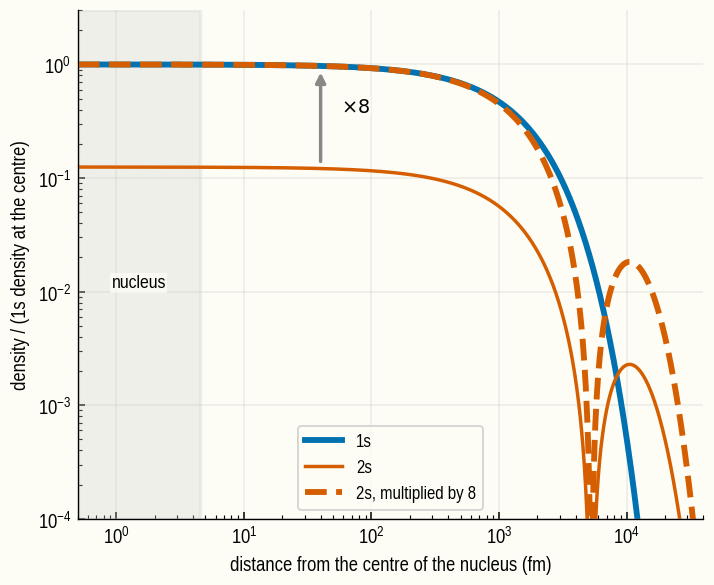

Replace a point nucleus by one of finite size, and every $s$ level of the ion rises. The rise depends on the charge radius, which is known only to limited accuracy. Yet the combination $\delta E_{2s}-\tfrac18\,\delta E_{1s}$ of two such shifts vanishes almost completely, whatever the radius. The figure shows why, for one electron bound to a nucleus of charge $Z=20$. The densities are the nonrelativistic ones for a point charge, and the grey strip marks a uniform sphere with an rms radius of 3.5 fm.

Let $\delta V(r)$ be the difference between the potential energy in the field of the extended nucleus and that in the field of a point. For a spherical charge it is zero outside the nucleus, by Gauss's law. To first order the shift is

$$\delta E_n=\int \delta V(r)\,|\psi_n(r)|^2\,d^3r ,$$

so only the part of each curve inside the grey strip counts. On a logarithmic vertical axis, multiplication by a constant is a rigid upward displacement. The arrow carries the thin orange curve up by a factor of 8, and within the strip the result lies on the blue one. There the two states differ by a number and in nothing else. Whatever $\delta V$ is, it is weighted by the same function twice, and the weighted difference is zero.

Now follow the blue and dashed curves to the right. They stay together far beyond the nucleus, and they are still together when both have clearly begun to bend down. Flatness near the centre can't account for this, since two densities may both be flat at the origin and then fall at different rates. Something makes them fall at the same rate.

That something is the potential they share. Write $q=\psi_{2s}/\psi_{1s}$ and combine the two radial Schrödinger equations so that $V$ drops out:

$$\left(r^2\psi_{1s}^2\,q'\right)'=-\frac{2m}{\hbar^2}\,(E_{2s}-E_{1s})\,r^2\psi_{1s}^2\,q .$$

The ratio of the two states responds only to the difference of their energies. Close to the centre, where $\psi_{1s}$ and $q$ on the right may be taken as constant, integrating twice gives

$$\frac{q(r)}{q(0)}\approx1-\frac{m\,(E_{2s}-E_{1s})}{3\hbar^2}\,r^2 .$$

There is no linear term. Each density separately does have one, the cusp imposed by the Coulomb attraction, but the cusp is common to both and cancels in the ratio.

The figure supplies the length that governs the quadratic term. Let $r_0$ be the distance at which the orange curves plunge to the node of the $2s$ state. In hydrogen-like ions $r_0$ is twice the Bohr length $a_Z=\hbar/(Z\alpha mc)$, where $\alpha$ is the fine-structure constant, and $E_{2s}-E_{1s}=\tfrac38\,\hbar^2/(m a_Z^2)$. Squaring the ratio then gives

$$\frac{8\,|\psi_{2s}|^2}{|\psi_{1s}|^2}\approx1-\left(\frac{r}{r_0}\right)^2 .$$

Read $r_0$ from the horizontal axis and try the formula at $10^3$ fm. The predicted gap is about 4%, which disappears in the thickness of the lines. At twice that distance the gap is four times as large in this approximation, and the dashed curve has visibly dropped below the blue one.

Next put the edge of the grey strip into the same formula. The mismatch is a little under one part in a million. Over the same distance each density falls by $4r/r_0$, about three parts in a thousand. The cancellation is thus several thousand times better than the constancy of either density would suggest. It rests on the smallness of $E_{2s}-E_{1s}$ on the scale $\hbar^2/(mR^2)$, where $R$ is the nuclear radius: an electron crossing the nucleus has too little room to register which of the two levels it occupies.

The subtraction doesn't erase the atom along with the nucleus. The density at the centre scales as $1/n^3$, but the binding energy, which is settled over the whole range of the curves, scales as $1/n^2$. In $E_{2s}-\tfrac18E_{1s}$ the second term therefore removes only half of the $2s$ binding energy. What survives comes from the region where the blue and dashed curves part company.

The factor 8 itself is less durable than the argument. In the Dirac equation the densities near the nucleus are no longer flat, but they still share one shape there at leading order in the nuclear radius. At $Z=20$ the weight moves from $0.125$ to $0.1274$. If the $2s$ electron belongs to a lithium-like ion and the quantity compared is the $g$ factor, repulsion by the $1s$ pair lowers the weight by about 14% at first order in $1/Z$. Each correction changes the height of the arrow. As long as the curves coincide in the strip after the displacement, a suitable weight removes the leading effect of the nuclear size.